# Two shortcuts for light absorption

Light can lift an electron in a semiconductor and leave behind a positively charged hole. The two attract, which strengthens absorption even when they have enough energy to separate. A simple model with a hydrogen-like attraction gives an exact formula for this, and two shortcuts. The blue one suits slow pairs, ruled by the attraction; the orange one suits fast pairs: it starts from the absorption without attraction and adds a first correction.

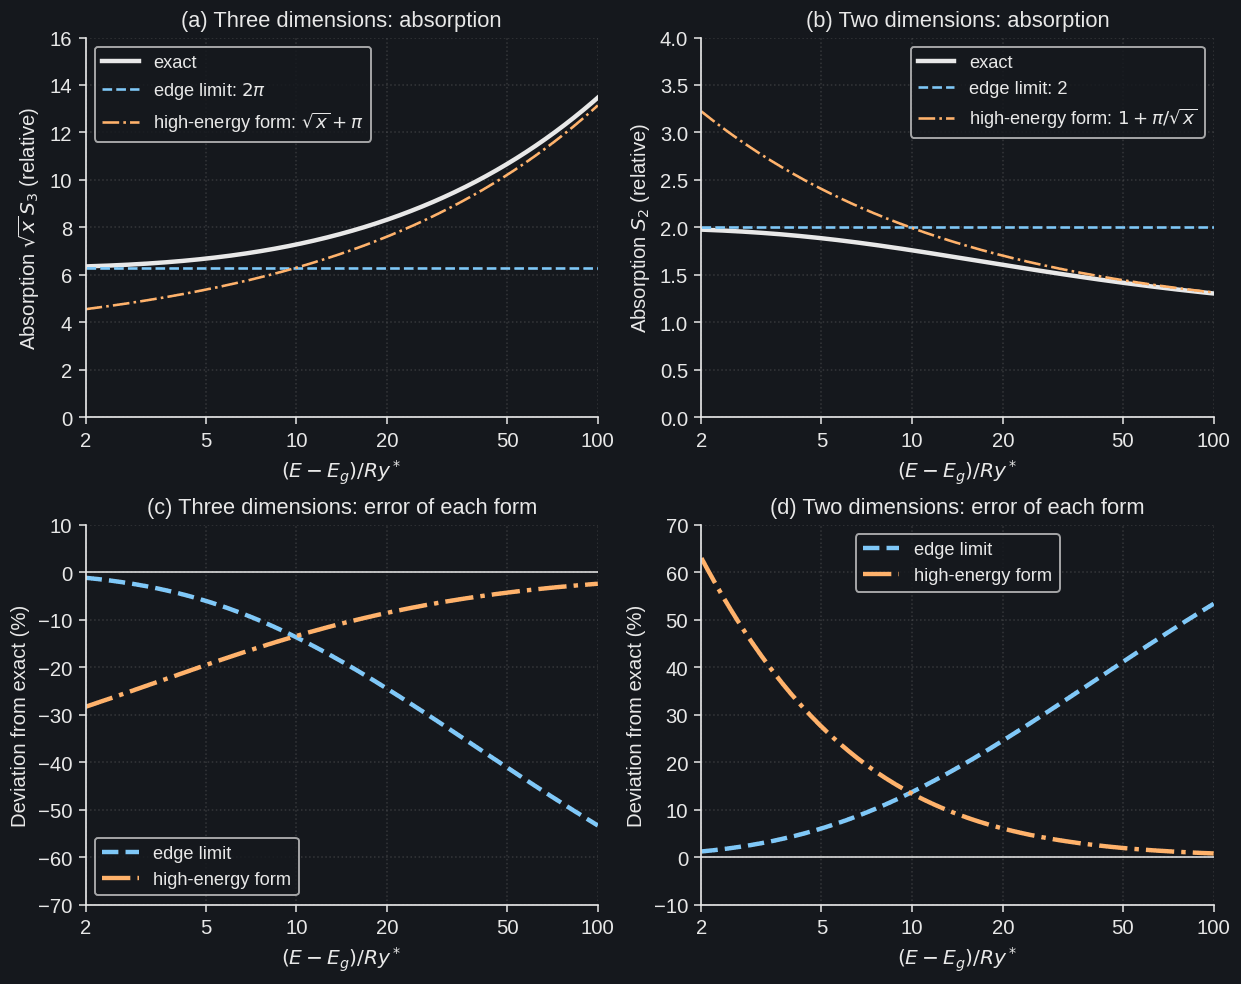

The horizontal axis is $x=(E-E_g)/Ry^*$: the light's energy $E$ above the gap $E_g$, divided by the pair's binding energy $Ry^*$ in a bulk crystal.

Where should you switch shortcuts? In three dimensions, setting them equal gives $\sqrt{x}+\pi=2\pi$, so $x=\pi^2$. In two, $1+\pi/\sqrt{x}=2$ gives the same answer. Find that crossing in panels (c) and (d): the size of the error there is the worst you face if you always pick the better shortcut.

Suppose you allow only 10%. In panel (c), blue serves up to $x\approx7$ and orange from about 16. Between them, only the exact formula will do. In panel (d) that stretch is shorter, because orange recovers by about 13, despite its far worse start.

The calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
